\section*{Injection ratio of lifetimes for a deep metal level}

\subsection*{Statement}

Let one deep level carry all recombination in non-degenerate p-type silicon. Its electron and hole capture coefficients are $c_n$ and $c_p$. If the emission densities $n_1$ and $p_1$ are negligible in the sense of the conditions below, the steady-state lifetimes at high and low injection obey
\begin{equation}
\frac{\tau_{\rm high}}{\tau_{\rm low}}=1+\frac{c_n}{c_p}\quad\text{(p-type)},\qquad
\frac{\tau_{\rm high}}{\tau_{\rm low}}=1+\frac{c_p}{c_n}\quad\text{(n-type)}.
\label{eq:main}
\end{equation}
The density $N$ of the metal cancels.

For finite $n_1$ and $p_1$ in p-type material, define
\begin{equation}
r=\frac{c_n}{c_p},\quad a=\frac{n_1}{p_0},\quad b=\frac{p_1}{p_0},\quad x=\frac{\Delta}{p_0},\quad \theta=\tau c_nN ,
\end{equation}
where $p_0$ is the equilibrium hole density and $\Delta$ the excess density of electrons and of holes. Then
\begin{equation}
\theta=\frac{(1+b)(1+ra)+(1+r)x}{1+ab+x},
\label{eq:theta}
\end{equation}
\begin{equation}
\rho\equiv\frac{\tau_{\rm high}}{\tau_{\rm low}}=\frac{(1+r)(1+ab)}{(1+b)(1+ra)} .
\label{eq:rho}
\end{equation}
The p-type result in (\ref{eq:main}) follows when $b$, $ra$ and $ab$ are all much smaller than 1.

\subsection*{Premises and dimensional analysis}

The lifetime is $\tau=\Delta/R$, with $R$ the net recombination rate per volume under stationary, uniform injection. The level has two charge states, and its capture and emission coefficients do not depend on injection. The centres stay isolated, and trapped charge is small enough that $\Delta n=\Delta p=\Delta$.

The eight quantities $\tau,N,c_n,c_p,p_0,n_1,p_1,\Delta$ contain two independent dimensions, length and time. They therefore form six dimensionless groups: $\theta,r,x,a,b$ and $N/p_0$. The equilibrium electron density $n_0$ adds no group, because $n_0p_0=n_1p_1$ is proved below. At given carrier densities $R$ is proportional to $N$, so $N/p_0$ drops out and $\theta=\theta(x,r,a,b)$. Both plateau lifetimes scale as $1/N$.

\subsection*{Proof}

Let $f$ be the probability that the level holds its electron. The net capture rates of electrons and holes are
\begin{equation}
R_n=c_nN[(1-f)n-fn_1],\qquad R_p=c_pN[fp-(1-f)p_1].
\end{equation}
In equilibrium both brackets vanish. Multiplying the two conditions gives $n_0p_0=n_1p_1$, hence $n_0/p_0=ab$; the second alone gives $f_0=b/(1+b)$. In the stationary state $R_n=R_p=R$, so
\begin{equation}
f=\frac{c_nn+c_pp_1}{c_n(n+n_1)+c_p(p+p_1)},\qquad
R=\frac{N c_nc_p(np-n_1p_1)}{c_n(n+n_1)+c_p(p+p_1)} .
\end{equation}
With $n=n_0+\Delta$ and $p=p_0+\Delta$, the difference $np-n_1p_1$ equals $\Delta(n_0+p_0+\Delta)$. Division then gives
\begin{equation}
\theta=\frac{1+b+x+r(ab+a+x)}{1+ab+x},
\end{equation}
whose numerator factors into that of (\ref{eq:theta}). The limits $x\to\infty$ and $x\to0$ are $1+r$ and $(1+b)(1+ra)/(1+ab)$; their quotient is (\ref{eq:rho}).

For n-type material, exchange electrons with holes throughout. This replaces $r$ by $1/r$ and proves the second part of (\ref{eq:main}), with $n_1/n_0$, $p_1/(rn_0)$ and $p_0/n_0$ as the small quantities.

\subsection*{Regimes and crossovers}

\paragraph{Injection.} For $a=b=0$,
\begin{equation}
\theta=1+\frac{rx}{1+x}=
\begin{cases}
1+rx+O(x^2), & x\to0,\\
1+r-r/x+O(x^{-2}), & x\to\infty .
\end{cases}
\label{eq:ideal}
\end{equation}
Three crossovers follow by solving (\ref{eq:ideal}) for $x$:
\begin{itemize}
\item The lifetime is twice its low plateau at $x=1/(r-1)$, if $r>1$.
\item It is the geometric mean of the plateaus at $x=1/\sqrt{1+r}$.
\item It is their arithmetic mean at $x=1$.
\end{itemize}
For large $r$ the rise thus starts near $\Delta=p_0/r$, far below the doping. The lifetime exceeds the low plateau by the fraction $\eta$ at $x_L$ and falls short of the high plateau by the same fraction at $x_H$:
\begin{equation}
x_L=\frac{\eta}{r-\eta},\qquad x_H=\frac{r}{(1+r)\eta}-1,\qquad 0<\eta<\frac{r}{1+r}.
\end{equation}

\paragraph{Capture asymmetry.} For $a=b=0$ and $r\ll1$, $\rho=1+r$ lies close to 1, and electron capture sets both plateaus. For $r\gg1$, $\rho=r(1+1/r)$, and hole capture sets the high plateau, $\tau_{\rm high}=(1+1/r)/(c_pN)$. The crossover is $r=1$, where $\rho=2$. A finite $a$ ends the growth: with $b=0$, $\rho=(1+r)/(1+ra)$ tends to $1/a=p_0/n_1$, and the bend lies at $r=p_0/n_1$.

\paragraph{Emission and doping.} For small $a$ and $b$ at fixed $r$,
\begin{equation}
\rho=(1+r)\left[1-b-ra+O(a^2,ab,b^2)\right].
\label{eq:corr}
\end{equation}
With $a=0$, $\rho=(1+r)/(1+b)$, which becomes $(1+r)(1/b-1/b^2)$ to second order in $1/b$ for large $b$. With $b=0$ and large $ra$, $\rho$ becomes $(1+r)[1/(ra)-1/(ra)^2]$ to the same order. The crossovers $b=1$ and $ra=1$ correspond to $p_0=p_1$ and $p_0=rn_1$; each halves the ratio when the other emission density is zero. The sign of the injection dependence follows from
\begin{equation}
\rho-1=\frac{(r-b)(1-a)}{(1+b)(1+ra)} .
\label{eq:sign}
\end{equation}
For $a<1$ the lifetime rises with injection if $b<r$ and falls if $b>r$.

\paragraph{Metal density.} Neutrality requires $\Delta p-\Delta n=N(f-f_0)$. Inserting $f$ gives the relative mismatch
\begin{equation}
\frac{N(f-f_0)}{\Delta}=\frac{N}{p_0}\,
\frac{r-b}{(1+b)\left[(1+b)(1+ra)+(1+r)x\right]} .
\label{eq:neutral}
\end{equation}
Its magnitude is largest at $x=0$. For $b\ll1$, $b\ll r$ and $ra\ll1$ it is there $Nr/p_0$, so the premise $\Delta n=\Delta p$ requires $N\ll p_0/r$.

\subsection*{Numbers for a model of interstitial iron}

The host is p-type silicon at 300 K with $p_0=$ 10¹⁶ cm$^{-3}$ and a gap of 1.12 eV (compiled value, Wing 2021). A model level stands for interstitial iron at $N=$ 10¹¹ cm$^{-3}$. Its assumed parameters are $c_n=$ 5 × 10⁻⁷ cm$^3$/s, $c_p=$ 10⁻⁹ cm$^3$/s and an energy $E_t=$ 0.4 eV above the valence-band edge. The assumed effective densities of states are $N_c=$ 3 × 10¹⁹ cm$^{-3}$ and $N_v=$ 2 × 10¹⁹ cm$^{-3}$, and the level's degeneracy factor is taken as 1. All results below belong to this model.

The emission densities are
\begin{equation}
n_1=N_c\,e^{-(E_g-E_t)/k_BT},\qquad p_1=N_v\,e^{-E_t/k_BT},
\end{equation}
or 2.41 × 10⁷ cm$^{-3}$ and 3.81 × 10¹² cm$^{-3}$. They give $b=$ 3.81 × 10⁻⁴ and $ra=$ 1.20 × 10⁻⁶. The mismatch (\ref{eq:neutral}) at $x=0$ is 0.00500. All three are below 1/100.

With $r=$ 500, equation (\ref{eq:main}) gives a ratio of 501.0; the full expression (\ref{eq:rho}) gives 500.8. The low and high plateaus are 0.0200 ms and 10.0 ms. The injection crossovers, with lifetimes from (\ref{eq:theta}), are:

\begin{center}
\begin{tabular}{lcc}
Crossover & $\Delta$ (cm$^{-3}$) & $\tau$ (ms)\\
\hline
twice the low plateau & 2.00 × 10¹³ & 0.0400\\
geometric mean & 4.47 × 10¹⁴ & 0.448\\
arithmetic mean & 1.00 × 10¹⁶ & 5.02
\end{tabular}
\end{center}

For a tolerance $\eta=$ 0.1, (\ref{eq:ideal}) places the low plateau below $\Delta=$ 2.00 × 10¹² cm$^{-3}$ and the high plateau above 8.98 × 10¹⁶ cm$^{-3}$. A ratio of lifetimes measured between these densities understates $1+r$.

The doping crossovers are $p_0=p_1$, given above, and $p_0=rn_1=$ 1.20 × 10¹⁰ cm$^{-3}$. The first is the larger, so hole emission is what first lowers the ratio as the doping is reduced. The metal density at which $Nr/p_0=1$ is 2.00 × 10¹³ cm$^{-3}$.

In n-type silicon with negligible emission, the same capture coefficients give a ratio of 1.002. The large asymmetry that makes the p-type lifetime strongly dependent on injection makes the n-type lifetime nearly independent of it.

The p-type and n-type lifetimes are compared in the figure as functions of $\Delta$, both for a majority-carrier density of 10¹⁶ cm$^{-3}$ and $N=$ 10¹¹ cm$^{-3}$, with emission neglected in the n-type case. The p-type lifetime climbs from its low plateau of 0.0200 ms and joins the n-type lifetime at high injection, while the latter stays close to 10.0 ms throughout.

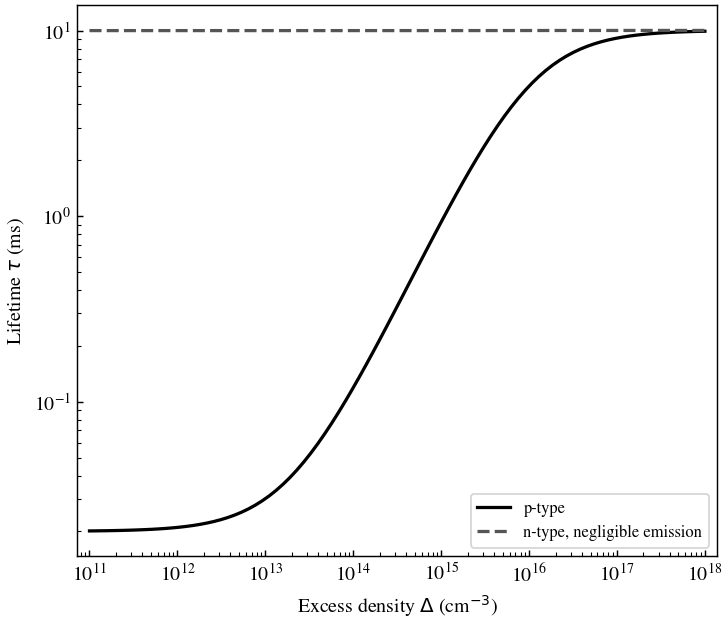

